# Position of the tensile maximum after island coalescence

## Problem 1. Height and speed of the grain boundary

Identical semicylindrical islands lie on a substrate that fills $z<0$. Their axes run along $y$ in the plane $z=0$, a distance $L$ apart in $x$. The radius grows at the constant rate $R$, so that $r=Rt$, and the free surface keeps the shape of circular arcs. Where two neighbours meet they form a plane vertical grain boundary, which reaches from the substrate to the root of the groove between them.

(a) Find the boundary height $h$ and the speed $v=dh/dt$.

(b) Find the range of values that $v$ passes through.

(c) Find the mean film thickness $H$, defined as film volume per substrate area.

**Solution.**

(a) The boundary lies midway between two axes, and the islands first touch at $r=L/2$. Afterwards the groove root lies on both circles, at the horizontal distance $L/2$ from either axis. The theorem of Pythagoras gives

$$h=\sqrt{r^2-L^2/4}. \tag{1}$$

Differentiating $h^2=r^2-L^2/4$ with respect to time gives $hv=rR$, so that

$$v=R\,\frac{r}{h}=R\sqrt{1+\frac{L^2}{4h^2}}. \tag{2}$$

Let $\theta$ be the elevation of the groove root above the substrate, seen from an island axis. Then

$$h=\frac L2\tan\theta,\qquad r=\frac{L}{2\cos\theta},\qquad v=\frac{R}{\sin\theta}. \tag{3}$$

The angle is zero at first contact and tends to $\pi/2$ as the film thickens.

(b) By (2), $v$ decreases strictly with $h$. It diverges as $h\to0$ and tends to $R$ as $h\to\infty$. The boundary therefore passes once through every speed above $R$, and at no finite height is its speed equal to $R$ or lower.

(c) The mean thickness is the cross-sectional area of one period divided by $L$:

$$H=\frac1L\int_{-L/2}^{L/2}\sqrt{r^2-x^2}\,dx=\frac h2+\frac{r^2}{L}\arcsin\frac{L}{2r}.$$

With (3) and $\arcsin(\cos\theta)=\pi/2-\theta$ this becomes

$$H=\frac L4\left[\tan\theta+\frac{\pi/2-\theta}{\cos^2\theta}\right]. \tag{4}$$

At first contact $H=\pi L/8$. Differentiation under the integral sign gives

$$\frac{dH}{dt}=R\,\frac{2r}{L}\arcsin\frac{L}{2r}>0.$$

Thus $t$, $h$ and $H$ increase together after contact, and a maximum of any quantity with respect to one of them is a maximum with respect to the other two.

## Problem 2. Stress and chemical potential of one layer

Let $\sigma$ denote the normal stress $\sigma_{xx}$, counted positive in tension. Divide the film below the height $h$ into mechanically independent layers of height $a$, where $\Omega=a^3$ is the atomic volume. Each layer forms at the top of the boundary with the tensile stress $\sigma_T>0$, a parameter of the model that describes the pulling together of neighbouring islands. The substrate holds the period $L$ and the length along $y$ fixed, and $\sigma_{zz}=0$. The grains are linearly elastic cubic crystals with their cube axes along $x$, $y$ and $z$.

(a) Find the stress of a layer after a mean number $n$ of extra atoms has been inserted per boundary site of area $a^2$.

(b) An atom in an unstressed boundary has the chemical potential $\mu_0$. The deposition flux holds the surface at $\mu_s=\mu_0+\delta\mu$, with constant $\delta\mu>0$. Find the driving force for insertion and the stress at which it vanishes.

**Solution.**

(a) Insertion changes the elastic strains by $\Delta\varepsilon_{xx}$ and $\Delta\varepsilon_{zz}$, while $\Delta\varepsilon_{yy}=0$. Hooke's law for a cubic crystal gives

$$\Delta\sigma=C_{11}\Delta\varepsilon_{xx}+C_{12}\Delta\varepsilon_{zz},\qquad 0=C_{12}\Delta\varepsilon_{xx}+C_{11}\Delta\varepsilon_{zz}.$$

Eliminating $\Delta\varepsilon_{zz}$ leaves $\Delta\sigma=M\Delta\varepsilon_{xx}$, with

$$M=C_{11}-\frac{C_{12}^2}{C_{11}}. \tag{5}$$

The inserted atoms add the width $n\Omega/a^2=na$ to the boundary. Each period contains one boundary and keeps its length, so the grain is compressed by $\Delta\varepsilon_{xx}=-na/L$. Hence

$$\sigma=\sigma_T-\frac{Ma}{L}\,n. \tag{6}$$

(b) The part of a layer that belongs to one boundary site has the volume $La^2$. Inserting $dn$ atoms changes its elastic energy by

$$La^2\sigma\,d\varepsilon_{xx}=-\sigma\Omega\,dn.$$

The chemical potential in the boundary is therefore $\mu_b=\mu_0-\sigma\Omega$, and the driving force is

$$\Delta\mu=\mu_s-\mu_b=\Omega\,(\sigma-\sigma_C),\qquad \sigma_C=-\frac{\delta\mu}{\Omega}<0. \tag{7}$$

It vanishes at the compressive stress $\sigma_C$. A layer with zero stress still takes up atoms, because its driving force is $\delta\mu>0$.

## Problem 3. The stress locked into a layer

The top layer of the boundary exchanges atoms with the surface until the next layer covers it, and afterwards it keeps its stress. Each of its boundary sites is fed by two surface sites, one on each flank of the groove, each occupied with the probability $c_s$. An atom on such a site jumps into the boundary with the frequency $D/a^2$, which defines the effective diffusivity $D$. The temperature $T$ is constant during growth, $k_B$ is the Boltzmann constant, and the net rate of insertion is taken to be linear in the driving force:

$$\frac{dn}{dt}=\frac{2c_sD}{a^2}\,\frac{\Delta\mu}{k_BT}. \tag{8}$$

Find the stress that a layer keeps when the boundary advances at the speed $v$.

**Solution.**

Differentiate (6) and insert (7) and (8):

$$\frac{d\sigma}{dt}=-\frac{Ma}{L}\,\frac{2c_sD}{a^2}\,\frac{\Omega}{k_BT}\,(\sigma-\sigma_C)=-\frac{\sigma-\sigma_C}{\tau}.$$

The relaxation time $\tau$ and the dimensionless coefficient $\beta$ are

$$\tau=\frac{aL}{\beta D},\qquad \beta=\frac{2c_sM\Omega}{k_BT}. \tag{9}$$

The layer starts at $\sigma_T$. After it has been exposed for the time $\Delta t$, its stress is

$$\sigma=\sigma_C+(\sigma_T-\sigma_C)\,e^{-\Delta t/\tau}.$$

The exposure lasts while the boundary rises by $a$. By the mean value theorem $\Delta t=a/v$, where $v$ is the speed at some height within that layer. With (9) this gives $\Delta t/\tau=\beta D/(Lv)$, and the locked-in stress is

$$\sigma(v)=\sigma_C+(\sigma_T-\sigma_C)\exp\left(-\frac{\beta D}{Lv}\right). \tag{10}$$

## Problem 4. The neutral speed and the stress profile

(a) Show that there is one boundary speed $v_0$ at which a layer is buried free of stress, and find it.

(b) Treat the height of a layer as a continuous variable. Find the locked-in stress as a function of that height, and its limit far above the substrate.

**Solution.**

(a) The difference $\sigma_T-\sigma_C=\sigma_T+|\sigma_C|$ is positive, and the exponential in (10) increases strictly with $v$. The stress thus rises from $\sigma_C<0$ for $v\to0$ to $\sigma_T>0$ for $v\to\infty$ and has one zero. At that zero

$$\exp\left(-\frac{\beta D}{Lv_0}\right)=\frac{|\sigma_C|}{\sigma_T+|\sigma_C|}.$$

Taking the logarithm gives

$$v_0=\frac{\beta D}{L\Lambda},\qquad \Lambda=\ln\left(1+\frac{\sigma_T}{|\sigma_C|}\right). \tag{11}$$

Layers formed at $v>v_0$ are tensile, and layers formed at $v<v_0$ are compressive. At $v=v_0$ the exposure time is $a/v_0=\Lambda\tau$, the time that insertion needs to cancel the initial tension.

(b) Define the reduced growth rate

$$\rho=\frac{R}{v_0}=\frac{RL\Lambda}{\beta D}. \tag{12}$$

Equations (3) and (11) give $\beta D/(Lv)=\Lambda v_0/v=(\Lambda/\rho)\sin\theta$. Also $\sigma_T-\sigma_C=|\sigma_C|e^{\Lambda}$. The layer at the height $h$ therefore keeps the stress

$$\sigma(h)=|\sigma_C|\left\{\exp\left[\Lambda\left(1-\frac{\sin\theta}{\rho}\right)\right]-1\right\},\qquad \sin\theta=\frac{h}{\sqrt{h^2+L^2/4}}. \tag{13}$$

Since $\sin\theta$ increases strictly with $h$, this stress decreases strictly. It starts from $\sigma(0)=\sigma_T$ and tends to

$$\sigma_\infty=|\sigma_C|\left\{\exp\left[\Lambda\left(1-\frac1\rho\right)\right]-1\right\}. \tag{14}$$

The limit is negative for $\rho<1$, zero for $\rho=1$ and positive for $\rho>1$.

## Problem 5. Position of the maximum

The stress–thickness $F$ is the force that the film carries in the $x$ direction per unit length along $y$. It equals the mean stress $\bar\sigma$ times the mean thickness $H$. The separate islands before contact, and the caps above the height $h$ after contact, are taken to be free of stress.

(a) Find the boundary height $h_m$ at which $F$ has its maximum when $R<v_0$.

(b) Find the radius, the time and the mean thickness at the maximum.

(c) Describe $F$ for $R\ge v_0$.

**Solution.**

(a) The force is the sum of the contributions of the buried layers. In the continuous description

$$F(h)=\int_0^h\sigma(z)\,dz, \tag{15}$$

where $\sigma(z)$ is (13) evaluated at the height $z$. Buried layers keep their stress, so the integrand does not depend on the upper limit, and

$$\frac{dF}{dh}=\sigma(h).$$

The stress–thickness is therefore stationary when the layer being buried is free of stress, which means $v=v_0$. By (2) this condition reads

$$R^2\left(1+\frac{L^2}{4h_m^2}\right)=v_0^2,\qquad\text{or}\qquad \frac{L^2}{4h_m^2}=\frac{v_0^2-R^2}{R^2}.$$

For $R<v_0$ it has one positive solution:

$$\boxed{h_m=\frac L2\,\frac{R}{\sqrt{v_0^2-R^2}},\qquad v_0=\frac{\beta D}{L\ln\left(1+\sigma_T/|\sigma_C|\right)}} \tag{16}$$

Below $h_m$ the boundary moves faster than $v_0$ and adds tensile layers. Above $h_m$ it moves more slowly than $v_0$ and adds compressive layers. Hence $h_m$ is the global maximum of $F$, and $F(h_m)>0$ because the integrand of (15) is positive below it.

The second derivative at the maximum follows from (13) with $d\sin\theta/dh=(2/L)\cos^3\theta$ and $\sin\theta=\rho$:

$$\left.\frac{d^2F}{dh^2}\right|_{h_m}=-\frac{2|\sigma_C|\Lambda}{L\rho}\,(1-\rho^2)^{3/2}<0.$$

Beyond the maximum the slope tends to $\sigma_\infty<0$, so $F$ passes once through zero and the film becomes compressive on average.

For discrete layers, Problem 3 shows that each layer wholly below $h_m$ is tensile and each layer wholly above it is compressive. The discrete sum thus peaks within one layer height $a$ of (16).

The premises of (16) are equally spaced semicylinders with constant $R$, constant $\sigma_T$, $\sigma_C$ and $\beta D$, the linear exchange law (8) acting on the top layer, independent elastic layers that keep their stress once buried, and stress-free caps.

(b) By (3) the condition $v=v_0$ is $\sin\theta_m=\rho$, so that $\cos\theta_m=\sqrt{1-\rho^2}$ and $\pi/2-\theta_m=\arccos\rho$. Equations (3) and (4) then give

$$h_m=\frac L2\,\frac{\rho}{\sqrt{1-\rho^2}},\qquad r_m=\frac{L}{2\sqrt{1-\rho^2}},\qquad t_m=\frac{r_m}{R}, \tag{17}$$

$$H_m=\frac L4\left[\frac{\rho}{\sqrt{1-\rho^2}}+\frac{\arccos\rho}{1-\rho^2}\right]. \tag{18}$$

As $\rho\to0$, $h_m$ tends to zero and $H_m$ tends to $\pi L/8$, so the maximum moves to the moment of first contact. As $\rho\to1$ from below, $h_m$ and $H_m$ diverge.

(c) For $R\ge v_0$, Problem 1 gives $v>R\ge v_0$ at every finite height. Every layer is tensile, $F$ increases strictly, and **there is no finite maximum**.

For $R>v_0$ the slope of $F$ stays above $\sigma_\infty>0$, and $F$ grows without bound. For $R=v_0$, insert $1-\sin\theta=L^2/(8h^2)+O(h^{-4})$ into (13):

$$\sigma(h)=|\sigma_C|\,\Lambda\,\frac{L^2}{8h^2}+O(h^{-4}).$$

This tail is integrable, so $F$ approaches a finite limit from below without reaching it.

## Problem 6. Value of the maximum and its shift with the growth conditions

Let $\rho<1$.

(a) Express $F_m=F(h_m)$ as an integral over a fixed interval and bound it from both sides.

(b) Let $D=D_0\exp(-E_a/k_BT)$. Take $D_0$, $E_a$, $c_s$, $M$, $\Omega$, $\sigma_T$ and $\sigma_C$ to be independent of $R$, $L$ and $T$. Find the logarithmic derivatives of $h_m$ with respect to $R$, $L$ and $T$.

**Solution.**

(a) Substitute $w=\sin\theta/\rho$, which runs from 0 at the substrate to 1 at $h_m$. The height and its differential are

$$z=\frac L2\,\frac{\rho w}{\sqrt{1-\rho^2w^2}},\qquad dz=\frac L2\,\frac{\rho\,dw}{(1-\rho^2w^2)^{3/2}}.$$

Equations (13) and (15) give

$$F_m=\frac{L\rho\,|\sigma_C|}{2}\int_0^1\frac{e^{\Lambda(1-w)}-1}{(1-\rho^2w^2)^{3/2}}\,dw. \tag{19}$$

For $0<w<1$ the numerator is positive, and the denominator lies between $(1-\rho^2)^{3/2}$ and 1. The numerator alone integrates to $(e^\Lambda-1)/\Lambda-1$. With $|\sigma_C|(e^\Lambda-1)=\sigma_T$ the bounds are

$$F_1<F_m<\frac{F_1}{(1-\rho^2)^{3/2}},\qquad F_1=\frac{L\rho}{2}\left(\frac{\sigma_T}{\Lambda}-|\sigma_C|\right). \tag{20}$$

The ratio of the two bounds tends to 1 as $\rho\to0$, so $F_m/F_1\to1$ in the limit of slow growth.

(b) Equations (9) and (12) give

$$\rho=\frac{RL\Lambda\,k_BT}{2c_sM\Omega D_0}\exp\left(\frac{E_a}{k_BT}\right). \tag{21}$$

Thus $\rho$ is proportional to $R$ and to $L$, and $\partial\ln\rho/\partial\ln T=1-E_a/k_BT$. From (17),

$$\ln h_m=\ln\frac L2+\ln\rho-\frac12\ln(1-\rho^2).$$

The derivative of the last two terms with respect to $\ln\rho$ is $1+\rho^2/(1-\rho^2)=1/(1-\rho^2)$. The chain rule then yields

$$\frac{\partial\ln h_m}{\partial\ln R}=\frac{1}{1-\rho^2},\qquad \frac{\partial\ln h_m}{\partial\ln L}=1+\frac{1}{1-\rho^2},\qquad \frac{\partial\ln h_m}{\partial\ln T}=-\frac{E_a/k_BT-1}{1-\rho^2}. \tag{22}$$

Faster growth and wider spacing move the maximum to a greater height. For $k_BT<E_a$, a higher temperature moves it towards the substrate.

## Problem 7. Copper on oxide at raised temperature

A model film of Cu grows on an oxide at $T$ = 450 K with the radial rate $R$ = 0.1 nm/s. It has the geometry, crystal orientation and kinetics of the preceding problems. The oxide fixes the period and exchanges no atoms with the film.

The elastic constants of Cu are the compiled room-temperature values listed by Blaschke, $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa, taken here as independent of temperature. The following parameters are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Island spacing $L$ | 50 nm |
| Layer height $a$ | 0.23 nm |
| Initial tension $\sigma_T$ | 200 MPa |
| Magnitude of the compressive stress $\sigma_C$ | 100 MPa |
| Surface occupancy $c_s$ | 0.001 |
| Prefactor $D_0$ | 10⁻⁷ m²/s |
| Activation energy $E_a$ | 0.85 eV |

(a) Decide whether the stress–thickness has a maximum.

(b) Find the position and value of the maximum, and evaluate $F$ at $h_m/2$, $2h_m$ and $4h_m$.

(c) Find $h_m$ for the rates 0.05, 0.15 and 0.2 nm/s at the original temperature, and for the temperatures 430, 440 and 480 K at the original rate.

(d) Find the rate, the spacing and the temperature at which the maximum disappears when each is changed alone.

**Solution.**

(a) Equation (5) gives $M$ = 81.0 GPa, and the atomic volume of the model is $\Omega$ = 0.0122 nm³. By (7) the assumed $\sigma_C$ corresponds to $\delta\mu$ = 7.59 meV. With $E_a/k_BT$ = 21.9 the diffusivity is $D$ = 30.2 nm²/s. Equation (9) gives $\beta$ = 0.317 and $\tau$ = 1.20 s.

The stress ratio gives $\Lambda$ = 1.10, so a layer needs the exposure time $\Lambda\tau$ = 1.32 s to lose its tension. By (11) the neutral speed is $v_0$ = 0.175 nm/s. The reduced rate is $\rho$ = 0.573, which is below 1, so a maximum exists.

(b) Equation (16) places the maximum at the boundary height

**$h_m$ = 17.5 nm.**

The islands touch at the time $L/(2R)$ = 250 s, when the mean thickness is $\pi L/8$ = 19.6 nm. By (17) and (18) the maximum follows at $t_m$ = 305 s, with the radius $r_m$ = 30.5 nm and the mean thickness $H_m$ = 26.6 nm.

Numerical integration of (19) gives $F_m$ = 1.27 N/m. This lies between the bounds (20), which are 1.17 N/m and 2.13 N/m. The mean stress at the maximum is $\bar\sigma=F_m/H_m$ = 47.8 MPa, while the layer being buried at that moment is free of stress.

Equations (2), (10) and (15) give the course of the curve on both sides of the maximum.

| Position | $h$ (nm) | $v$ (nm/s) | $\sigma(h)$ (MPa) | $F$ (N/m) |
|---|---|---|---|---|
| $h_m/2$ | 8.73 | 0.303 | 59.4 | 1.05 |
| $h_m$ | 17.5 | 0.175 | 0 | 1.27 |
| $2h_m$ | 34.9 | 0.123 | −37.0 | 0.871 |
| $4h_m$ | 69.9 | 0.106 | −50.7 | −0.733 |

The stress–thickness changes sign between $2h_m$ and $4h_m$. By (14) its slope tends to $\sigma_\infty$ = −55.9 MPa.

(c) For each condition, (21) gives $\rho$, (17) gives $h_m$ if $\rho<1$, and (14) gives $\sigma_\infty$.

| $T$ (K) | $R$ (nm/s) | $\rho$ | $h_m$ (nm) | $\sigma_\infty$ (MPa) |
|---|---|---|---|---|
| 450 | 0.05 | 0.286 | 7.47 | −93.5 |
| 450 | 0.15 | 0.859 | 41.9 | −16.5 |
| 450 | 0.2 | 1.15 | no maximum | 15.0 |
| 430 | 0.1 | 1.52 | no maximum | 45.4 |
| 440 | 0.1 | 0.921 | 59.3 | −8.94 |
| 480 | 0.1 | 0.155 | 3.93 | −99.7 |

The two conditions without a maximum are those with a tensile limit $\sigma_\infty$. At the original condition, the logarithmic derivatives (22) are 1.49 for the rate, 2.49 for the spacing and −31.1 for the temperature. Of the three, the temperature has the largest effect on $h_m$ per relative change.

How does the maximum shift and finally disappear as the film grows faster? The figure shows the stress–thickness (15) against the boundary height for five rates at $T$ = 450 K and $L$ = 50 nm. The maximum moves from 7.47 nm at 0.05 nm/s to 41.9 nm at 0.15 nm/s and becomes higher and flatter, and for rates at or above $v_0$ = 0.175 nm/s the force rises at every height.

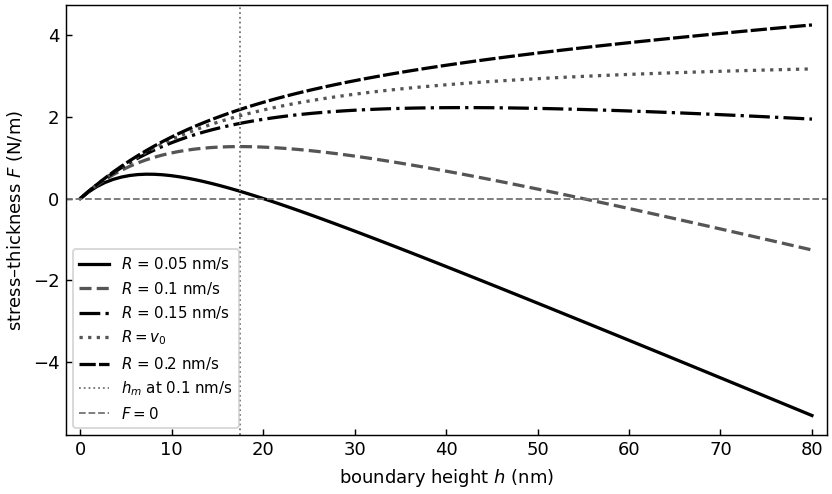

(d) The maximum moves to infinite height when $\rho$ reaches 1. For the rate this happens at $R=v_0$ = 0.175 nm/s. For the spacing, (12) gives $L_c=\beta D/(R\Lambda)$ = 87.3 nm. For the temperature, (21) gives the condition

$$\rho\,\frac{T_c}{T}\exp\left[\frac{E_a}{k_B}\left(\frac{1}{T_c}-\frac1T\right)\right]=1,$$

where $\rho$ and $T$ are the values of part (a). In the range $k_BT_c<E_a$ the left side decreases strictly with $T_c$, and its one root there is $T_c$ = 438 K. At the original rate and spacing, the model Cu film grown at or below this temperature gains tensile force at every height. Grown at 450 K, it passes through its tensile maximum at a boundary height of 17.5 nm, or a mean thickness of 26.6 nm.